# The quasi-two-dimensional scattering amplitude

Two atoms held in a thin layer, a "pancake", move freely in its plane, while their motion across it is quantised into subbands. A slow collision starts and ends in the lowest subband, but a short-range interaction mixes in higher ones while the atoms are close. We compute the resulting two-dimensional amplitude from the three-dimensional scattering length and the trap frequency, first with a boundary condition in real space and then with a transition matrix summed over subbands.

## Model and conventions

The atoms are distinguishable, for instance by their spin state, and have the same mass $m$. Each feels the potential $\tfrac12 m\omega_z^2z^2$ and no force in the plane. The confinement length is defined with the mass of one atom:

$$l_z=\sqrt{\hbar/(m\omega_z)}.$$

With $z_c=(z_1+z_2)/2$ and $z=z_1-z_2$ we have $z_1^2+z_2^2=2z_c^2+z^2/2$, so the centre of mass separates. The relative motion has reduced mass $m/2$, kinetic energy $-(\hbar^2/m)\nabla^2$ and trap energy $m\omega_z^2z^2/4$. Its coordinate is $\mathbf r=(\boldsymbol\rho,z)$, with $\boldsymbol\rho=(x,y)$.

In the derivations, lengths are measured in $l_z$ and energies in $\hbar\omega_z=\hbar^2/(ml_z^2)$; formulas that display $l_z$ or $\hbar$ are in ordinary units. Counting energy from the bottom of the lowest subband, the Hamiltonian without interaction is

$$\hat H=-\nabla^2+\frac{z^2}{4}-\frac12 .\tag{1}$$

Its eigenstates $e^{i\mathbf q\cdot\boldsymbol\rho}\varphi_n(z)$ have energies $q^2+n$, and $\varphi_0(z)=(2\pi)^{-1/4}e^{-z^2/4}$. The incident wave lies in subband $n=0$ with relative wave number $k$. Its energy is $\hbar^2k^2/m$, or $\varepsilon=(kl_z)^2$ in trap units.

The interaction has zero range and is described by the scattering length $a$: without the trap, the zero-energy wave function is proportional to $1-a/r$. Odd subbands vanish at $z=0$ and do not feel this interaction. The first excited subband that couples is therefore $n=2$, and for $0<\varepsilon<2$ the scattered wave leaves in $n=0$. The dimensionless amplitude $f$ is defined by the form at large $\rho$,

$$\psi\simeq\varphi_0(z)\left[e^{ikx}-\frac i4\,f\,H_0^{(1)}(k\rho)\right]\simeq\varphi_0(z)\left[e^{ikx}-f\sqrt{\frac{i}{8\pi k\rho}}\;e^{ik\rho}\right].\tag{2}$$

Here $H_0^{(1)}$ is the outgoing Hankel function, and $(i/4)H_0^{(1)}(k\rho)$ is the outgoing Green function of $-\nabla_\rho^2-k^2$.

The result to be derived, for $\varepsilon\ll1$, is

$$f(k)=\frac{2\pi}{-\ln(ka_{2D})+i\pi/2},\qquad a_{2D}=l_z\sqrt{\frac{\pi}{B}}\,\exp\left(-\sqrt{\frac\pi2}\,\frac{l_z}{a}\right),\tag{3}$$

with the pure number $B$ = 0.905.

## Route 1: a boundary condition and a diffusion kernel

### Replace the interaction by a boundary condition

A zero-range interaction leaves the equation $(\hat H-\varepsilon)\psi=0$ intact for $r>0$ and imposes the Bethe–Peierls condition at the origin:

$$\psi=C\left(\frac1r-\frac1a\right)+o(1),\qquad r\to0.\tag{4}$$

Let $G(\mathbf r)$ be the outgoing solution of $(\hat H-\varepsilon)G=\delta(\mathbf r)$. Since $-\nabla^2(1/4\pi r)=\delta(\mathbf r)$, we write it near the origin as

$$G=\frac{1}{4\pi r}+R(\varepsilon)+o(1).$$

The function $\psi=\varphi_0(z)e^{ikx}+A\,G(\mathbf r)$ solves the wave equation for $r>0$ and has the required incident part. Comparing its singular and constant terms with (4) gives $C=A/4\pi$ and $\varphi_0(0)+AR=-A/(4\pi a)$. Hence

$$A=-\frac{\varphi_0(0)}{R(\varepsilon)+1/(4\pi a)}.\tag{5}$$

The amplitude now follows from two properties of $G$: its far field and its regular part $R$.

### Build the Green function

For $\varepsilon<0$ the operator $\hat H-\varepsilon$ is positive, and its inverse is a Laplace transform:

$$G(\mathbf r)=\int_0^\infty e^{\varepsilon t}P(\mathbf r,t)\,dt,\qquad \partial_tP=-\hat HP,\qquad P(\mathbf r,0)=\delta(\mathbf r).$$

The equation for $P$ is a diffusion equation with a position-dependent loss rate. It separates into free spreading in the plane and a transverse factor:

$$P=\frac{e^{-\rho^2/4t}}{4\pi t}\,Z(z,t),\qquad \partial_tZ=\partial_z^2Z-\left(\frac{z^2}{4}-\frac12\right)Z.$$

Insert $Z=N(t)e^{-\beta(t)z^2}$. The terms in $z^2$ and $z^0$ give $\dot\beta=\tfrac14-4\beta^2$ and $\dot N/N=\tfrac12-2\beta$. The solution that starts as $\delta(z)$ is

$$Z(z,t)=\frac{\exp\left(-\tfrac14z^2\coth t\right)}{\sqrt{2\pi\,(1-e^{-2t})}}.\tag{6}$$

### Read off the far field

At large $t$, equation (6) becomes $Z=\varphi_0(z)\varphi_0(0)+O(e^{-2t})$. The first term contributes to $G$ the product of $\varphi_0(z)\varphi_0(0)$ and

$$\int_0^\infty\frac{e^{-\kappa^2t-\rho^2/4t}}{4\pi t}\,dt=\frac{K_0(\kappa\rho)}{2\pi},\qquad\kappa=\sqrt{-\varepsilon},$$

where $K_0$ is the modified Bessel function. The remainder carries the factor $e^{-(2-\varepsilon)t}$ at large $t$. Its integral converges for $\varepsilon<2$ and decays exponentially with $\rho$.

We reach positive energies through the upper half of the complex plane, $\varepsilon\to k^2+i0$, so that $\kappa\to-ik$. Then $K_0(\kappa\rho)/2\pi$ turns into the outgoing wave $(i/4)H_0^{(1)}(k\rho)$. Comparison with (2) gives $f=-A\varphi_0(0)$. With (5) and $\varphi_0(0)^2=1/\sqrt{2\pi}$,

$$\frac{4\pi}{f}=\frac{\sqrt{2\pi}}{a}+F(\varepsilon),\qquad F=4\pi\sqrt{2\pi}\,R.\tag{7}$$

### Extract the regular part

The singular term of $G$ is itself an integral over a diffusion kernel:

$$\frac1{4\pi r}=\int_0^\infty\frac{e^{-r^2/4t}}{(4\pi t)^{3/2}}\,dt.$$

Subtract this from $G$ under the integral sign. At small $t$ the difference of the integrands is bounded by a constant times $t^{-1/2}$, uniformly in $r$, so we may set $r=0$. For $\varepsilon<0$ this gives

$$F(\varepsilon)=\int_0^\infty\frac{dt}{t}\left[\frac{e^{\varepsilon t}}{\sqrt{1-e^{-2t}}}-\frac1{\sqrt{2t}}\right].\tag{8}$$

As $\varepsilon\to0$, the integral diverges logarithmically at large $t$. Frullani's formula, valid for positive $p$ and $s$,

$$\int_0^\infty\frac{e^{-pt}-e^{-st}}{t}\,dt=\ln\frac sp,\tag{9}$$

isolates the divergence. Taking $p=-\varepsilon$ and $s=1$, we obtain $F=-\ln(-\varepsilon)+W(\varepsilon)$ with

$$W(\varepsilon)=\int_0^\infty\frac{dt}{t}\left[e^{\varepsilon t}\left(\frac1{\sqrt{1-e^{-2t}}}-1\right)+e^{-t}-\frac1{\sqrt{2t}}\right].\tag{10}$$

This integral converges and is analytic for $\operatorname{Re}\varepsilon<2$, and it is real for real $\varepsilon$. The continuation to positive energy turns $-\ln(-\varepsilon)$ into $-\ln\varepsilon+i\pi$. For $0<\varepsilon<2$ we therefore have

$$f=\frac{4\pi}{\sqrt{2\pi}\,l_z/a-\ln\varepsilon+W(\varepsilon)+i\pi}.\tag{11}$$

### Take the low-energy limit

For $\varepsilon\ll1$, replace $W(\varepsilon)$ by $W(0)$ and define $B=\pi e^{W(0)}$. Numerical integration of (10) gives $W(0)$ = -1.2446 and $B$ = 0.9049. The real part of the denominator of (11) becomes

$$\sqrt{2\pi}\,\frac{l_z}{a}+\ln\frac{B}{\pi k^2l_z^2}=-2\ln(ka_{2D}),\tag{12}$$

with $a_{2D}$ as in (3). Dividing numerator and denominator by 2 gives the amplitude (3).

## Route 2: a transition matrix summed over subbands

### Choose a solvable potential

This route starts from a potential with a finite cutoff and works directly at positive energy. Take the separable form $V=\lambda|\chi\rangle\langle\chi|$. The state $\chi$ is $\delta(z)$ times a function of $\boldsymbol\rho$ whose Fourier transform equals 1 for $q<\Lambda$ and 0 beyond. Its overlap with a state $e^{i\mathbf q\cdot\boldsymbol\rho}u(z)$ is thus $u(0)$ for $q<\Lambda$. The zero-range limit is $\Lambda\to\infty$ at fixed $a$.

With the resolvent $\hat G=(\hat H-\varepsilon-i0)^{-1}$, the Lippmann–Schwinger equation for the transition matrix is $T=V-V\hat GT$. The scattering state is $\psi=\psi_{\rm in}-\hat GT\psi_{\rm in}$. Substituting $T=\tau|\chi\rangle\langle\chi|$ reduces the operator equation to a scalar one:

$$\frac1\tau=\frac1\lambda+\langle\chi|\hat G|\chi\rangle.\tag{13}$$

### Calibrate the strength in free space

Without the trap and at zero energy, the resolvent is $1/(q^2+q_z^2)$ in momentum space. The far field is $\psi\simeq1-\tau/(4\pi r)$, so $\tau=4\pi a$. The matrix element in (13) is

$$\int_{q<\Lambda}\frac{d^2q}{(2\pi)^2}\int_{-\infty}^{\infty}\frac{dq_z}{2\pi}\,\frac1{q^2+q_z^2}=\int_0^\Lambda\frac{q\,dq}{2\pi}\,\frac1{2q}=\frac\Lambda{4\pi}.$$

The strength that reproduces a given scattering length is therefore fixed by

$$\frac1\lambda=\frac1{4\pi a}-\frac\Lambda{4\pi}.\tag{14}$$

### Put the same potential in the trap

Each subband enters with the weight $\varphi_n(0)^2$. In terms of the Hermite polynomials for the weight $e^{-z^2/2}$, the oscillator states are $\varphi_n=\varphi_0\,\mathrm{He}_n(z)/\sqrt{n!}$. Since $\mathrm{He}_{2j}(0)=(-1)^j(2j-1)!!$,

$$\varphi_{2j}(0)^2=\frac{c_j}{\sqrt{2\pi}},\qquad c_j=\frac1{4^j}\binom{2j}{j}.$$

The recurrence $c_{j+1}=c_j(2j+1)/(2j+2)$ gives, by induction, the partial sums $S_J=\sum_{j=0}^Jc_j=(2J+1)c_J$. Stirling's formula then yields

$$c_j=\frac1{\sqrt{\pi j}}\left[1-\frac1{8j}+O(j^{-2})\right],\qquad S_J=2\sqrt{\frac J\pi}\left[1+\frac3{8J}+O(J^{-2})\right].\tag{15}$$

The in-plane integral for subband $n=2j$ is

$$\int_{q<\Lambda}\frac{d^2q}{(2\pi)^2}\,\frac1{q^2+2j-\varepsilon-i0}=\frac1{4\pi}\ln\left(1+\frac{\Lambda^2}{2j-\varepsilon-i0}\right).$$

For $0<\varepsilon<2$ and $\Lambda>k$, the integrand has a pole at $q=k$ when $j=0$ and none when $j\ge1$. That pole sets the far field of the scattered wave, $-\tau\varphi_0(0)^2\varphi_0(z)\,(i/4)H_0^{(1)}(k\rho)$. By (2), $f=\tau\varphi_0(0)^2$. Combining this with (13) and (14) gives

$$\frac{4\pi}f=\frac{\sqrt{2\pi}}a+F_\Lambda,\qquad F_\Lambda=\sum_{j=0}^\infty c_j\ln\left(1+\frac{\Lambda^2}{2j-\varepsilon-i0}\right)-\sqrt{2\pi}\,\Lambda.\tag{16}$$

The terms fall as $j^{-3/2}$, so the sum converges for each finite $\Lambda$.

### Remove the cutoff

Split the sum at an integer $J$ with $1\ll J\ll\Lambda^2$. Above $J$, use (15), drop $\varepsilon$ and replace the sum by an integral over a continuous index $\xi$. The error is of order $J^{-1/2}\ln\Lambda$. Taken from zero, this integral would be

$$\int_0^\infty\frac{d\xi}{\sqrt{\pi\xi}}\ln\left(1+\frac{\Lambda^2}{2\xi}\right)=\sqrt{\frac2\pi}\int_0^\infty\ln\left(1+\frac{\Lambda^2}{p^2}\right)dp=\sqrt{2\pi}\,\Lambda,$$

where $\xi=p^2/2$. It cancels the last term of (16). What remains is the sum up to $J$ minus the integral from 0 to $J$. In both we drop the 1 inside the logarithm, with an error of order $J^{3/2}/\Lambda^2$, and find

$$F_\Lambda\simeq\sum_{j=0}^Jc_j\ln\frac{\Lambda^2}{2j-\varepsilon-i0}-2\sqrt{\frac J\pi}\left(\ln\frac{\Lambda^2}{2J}+2\right).$$

Now write each logarithm in the sum as $\ln(\Lambda^2/2J)+\ln[2J/(2j-\varepsilon-i0)]$. The total coefficient of $\ln(\Lambda^2/2J)$ is $S_J-2\sqrt{J/\pi}$, which is of order $J^{-1/2}$ by (15). If $J$ grows in proportion to $\Lambda$, this term and both errors vanish as $\Lambda\to\infty$.

The term $j=0$ supplies $\ln(2J)-\ln\varepsilon+i\pi$. Hence $F_\Lambda\to-\ln\varepsilon+i\pi+\widetilde W(\varepsilon)$, where $\widetilde W$ is the limit for $J\to\infty$ of

$$W_J(\varepsilon)=\ln(2J)+\sum_{j=1}^Jc_j\ln\frac{2J}{2j-\varepsilon}-4\sqrt{\frac J\pi}.\tag{17}$$

### Evaluate the constant

At $\varepsilon=0$, successive members of this sequence differ by

$$W_{J+1}-W_J=S_J\ln\left(1+\frac1J\right)-\frac{4}{\sqrt\pi}\left(\sqrt{J+1}-\sqrt J\right)=\frac{1}{4\sqrt\pi\,J^{3/2}}+O(J^{-5/2}).$$

These increments are summable, so the limit exists. Adding them from $J$ onward gives

$$\widetilde W(0)=W_J(0)+\frac1{2\sqrt{\pi J}}+O(J^{-3/2}).$$

The table lists the resulting estimates of $B=\pi e^{\widetilde W(0)}$.

| $J$ | From $W_J(0)$ alone | With the term $1/(2\sqrt{\pi J})$ |
|---|---|---|
| 10 | 0.8265 | 0.9036 |
| 40 | 0.8653 | 0.9048 |
| 160 | 0.8849 | 0.9049 |

The energy dependence follows from (17) as a convergent series,

$$\widetilde W(\varepsilon)-\widetilde W(0)=-\sum_{j=1}^\infty c_j\ln\left(1-\frac{\varepsilon}{2j}\right),$$

which vanishes linearly with $\varepsilon$. At low energy, (16) therefore becomes $4\pi/f=\sqrt{2\pi}\,l_z/a+\ln[B/(\pi k^2l_z^2)]+i\pi$. The right side equals $-2\ln(ka_{2D})+i\pi$, which is again (3).

## The integral and the series are the same function

For $\varepsilon<0$, multiply the integrand of (8) by $1-e^{-\Lambda^2t}$ and use the binomial series

$$(1-e^{-2t})^{-1/2}=\sum_{j=0}^\infty c_je^{-2jt}.$$

Its terms are positive and may be integrated one by one. By (9), term $j$ gives $c_j\ln[1+\Lambda^2/(2j-\varepsilon)]$. The subtracted part gives

$$\int_0^\infty\frac{1-e^{-\Lambda^2t}}{t\sqrt{2t}}\,dt=\sqrt{2\pi}\,\Lambda.\tag{18}$$

Together they reproduce $F_\Lambda$ of (16). As $\Lambda\to\infty$ the inserted factor rises to 1, and dominated convergence gives $F_\Lambda\to F$. Thus $\widetilde W=W$ for negative $\varepsilon$ and, both being analytic, for $\operatorname{Re}\varepsilon<2$.

## Consequences

### Error of the low-energy form

Differentiating (10) and substituting $w=\sqrt{1-e^{-2t}}$ gives

$$W'(0)=\int_0^\infty\left(\frac1{\sqrt{1-e^{-2t}}}-1\right)dt=\int_0^1\frac{dw}{1+w}=\ln2.$$

The term dropped between (11) and (3) is therefore $\varepsilon\ln2+O(\varepsilon^2)$. The denominator of (11) has modulus at least $\pi$, so the relative error of (3) is at most $|W(\varepsilon)-W(0)|/\pi$, whatever the value of $a$.

### Cross section

The outgoing flux in (2), divided by the incident flux per unit width, defines a cross section with the dimension of length, $\sigma=|f|^2/(4k)$. Equation (11) gives $\operatorname{Im}(1/f)=1/4$. This implies the optical theorem $\sigma=-\operatorname{Im}f/k$ and the bound $|f|\le4$. The amplitude (3) reaches the bound at $ka_{2D}=1$.

### Weak coupling

Define the coupling constant $g$ as the strength of a planar potential $g\,\delta(\boldsymbol\rho)$ whose first Born amplitude equals $f$. In the convention (2), that amplitude is $mg/\hbar^2$. If

$$\sqrt{2\pi}\,\frac{l_z}{|a|}\gg\left|\ln\frac{B}{\pi\varepsilon}+i\pi\right|,$$

the term in $l_z/a$ dominates the denominator, and

$$f\simeq\sqrt{8\pi}\,\frac a{l_z},\qquad g=\sqrt{8\pi}\,\frac{\hbar^2}{m}\,\frac a{l_z}.\tag{19}$$

This $g$ equals the three-dimensional coupling $4\pi\hbar^2a/m$ times the transverse probability density at contact, $1/(\sqrt{2\pi}\,l_z)$. At fixed $a$ the logarithm takes over as $k\to0$, and $f$ tends to zero.

### The dimer

A bound state is the solution $\psi=AG$ with no incident wave, at $\varepsilon=-b$. Its binding energy, measured from the bottom of the lowest subband, is $E_b=b\,\hbar\omega_z$. Condition (4) requires $R=-1/(4\pi a)$, that is,

$$\sqrt{2\pi}\,\frac{l_z}{a}-\ln b+W(-b)=0.\tag{20}$$

By (8), $F(-b)=-\ln b+W(-b)$ decreases strictly with $b$. It diverges to $+\infty$ as $b\to0$. At large $b$, short times dominate and (18) gives $F\simeq-\sqrt{2\pi b}$. Equation (20) thus has one root for each value of $1/a$. In free space, the function $e^{-\kappa r}/r$ satisfies (4) with $\kappa=1/a$ and is normalisable for positive $a$ alone, so at negative $a$ the dimer owes its existence to the confinement.

For $b\ll1$ we may replace $W(-b)$ by $W(0)$, which gives $E_b=\hbar^2/(ma_{2D}^2)$. This is the pole of (3) at $k=i/a_{2D}$. The condition $b\ll1$ holds for negative $a$ with $|a|\ll l_z$, where

$$E_b=\frac B\pi\,\hbar\omega_z\exp\left(-\sqrt{2\pi}\,\frac{l_z}{|a|}\right).\tag{21}$$

Because $W$ increases with its argument, (21) lies above the root of (20), by the fraction $b\ln2$ to first order. At $1/a=0$, the root is $b$ = 0.244, while (21) gives $B/\pi$ = 0.288.

## A model of potassium-40 pancakes

Take two spin states of $^{40}$K, with $m$ = 39.96 amu, in a trap with $\omega_z/2\pi$ = 80 kHz. Then $l_z$ = 56.2 nm. Let a magnetic field tune the scattering length through a model Feshbach resonance,

$$a=a_{\rm bg}\left(1-\frac\Delta\delta\right),$$

where $\delta$ is the field minus its resonant value. We assume a resonant field of 22.4 mT (224 G), a width $\Delta$ = 0.8 mT and a background length $a_{\rm bg}$ = 9 nm. The numbers below belong to this model.

The collision energy is set to $\varepsilon$ = 0.05, for which the relative error of (3) is at most 1.1 percent.

| $\delta$ (mT) | $a$ (nm) | $ka_{2D}$ | $\lvert f\rvert$ from (3) | $\lvert f\rvert$ from (19) | $E_b/h$ from (20), Hz | $E_b/h$ from (21), Hz |
|---|---|---|---|---|---|---|
| 0.05 | −135 | 0.702 | 3.90 | 12.0 | 7600 | 8110 |
| 0.1 | −63 | 1.28 | 3.95 | 5.62 | 2410 | 2460 |
| 0.2 | −27 | 5.67 | 2.68 | 2.41 | 124 | 125 |
| 0.3 | −15 | 45.7 | 1.52 | 1.34 | 1.91 | 1.91 |

Between the first two rows $ka_{2D}$ passes through 1, so the strongest scattering at this energy occurs at a finite negative $a$. In both rows the weak-coupling expression exceeds the bound $|f|\le4$. Formula (21) overestimates the binding energy by 6.7 percent in the first row and by 0.11 percent in the third.

The amplitude (3) touches the bound $|f|=4$ at $\delta$ = 0.080 mT, where $ka_{2D}=1$, and falls again closer to the resonance, while the weak-coupling form (19) keeps growing with $|a|$. The figure shows both against the detuning for this model at $\varepsilon$ = 0.05, over a range in which $a$ is negative. They approach each other at large detuning, where $|a|\ll l_z$.

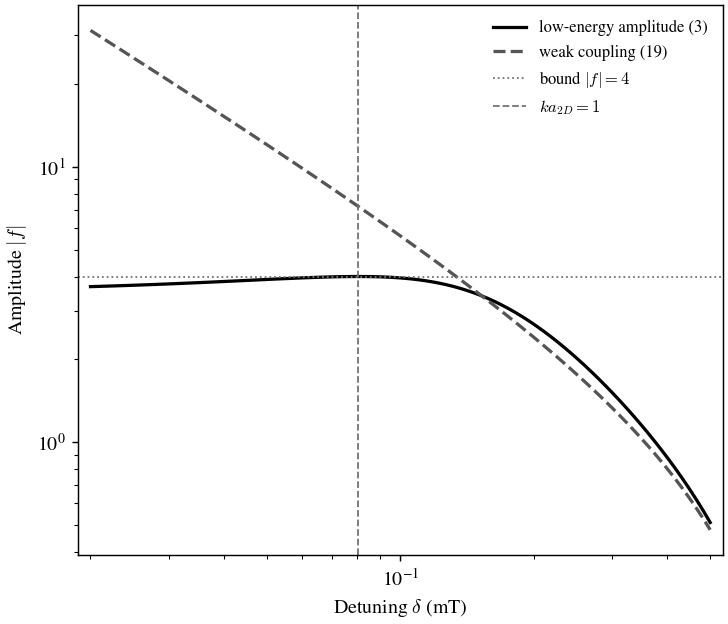

## What each route assumes

**Both routes** treat an isolated pair of distinguishable atoms with equal masses and the same harmonic confinement, which lets the centre of mass separate. Motion in the plane is free. The interaction is described by one real, energy-independent length $a$. Equation (11) holds for $0<\varepsilon<2$, and (3) adds the condition $\varepsilon\ll1$.

**Route 1** takes the range to be zero from the start. It assumes that the boundary condition (4), with the free-space value of $a$, holds in the trap. It uses the harmonic form of the potential to obtain the Gaussian kernel (6), and it selects the outgoing wave by analytic continuation from negative energy. It needs no cutoff and no excited-state wave functions.

**Route 2** represents the interaction by a separable potential. It assumes that the strength $\lambda$, calibrated at zero energy in free space, is unchanged by the trap. The zero-range limit is taken at the end, with the cutoff wave number large compared with $1/l_z$ and $k$. The harmonic form enters through the equally spaced subbands and their weights $c_j$, and the outgoing wave is selected by the $i0$ in the resolvent. It uses neither the boundary condition (4) nor the kernel (6).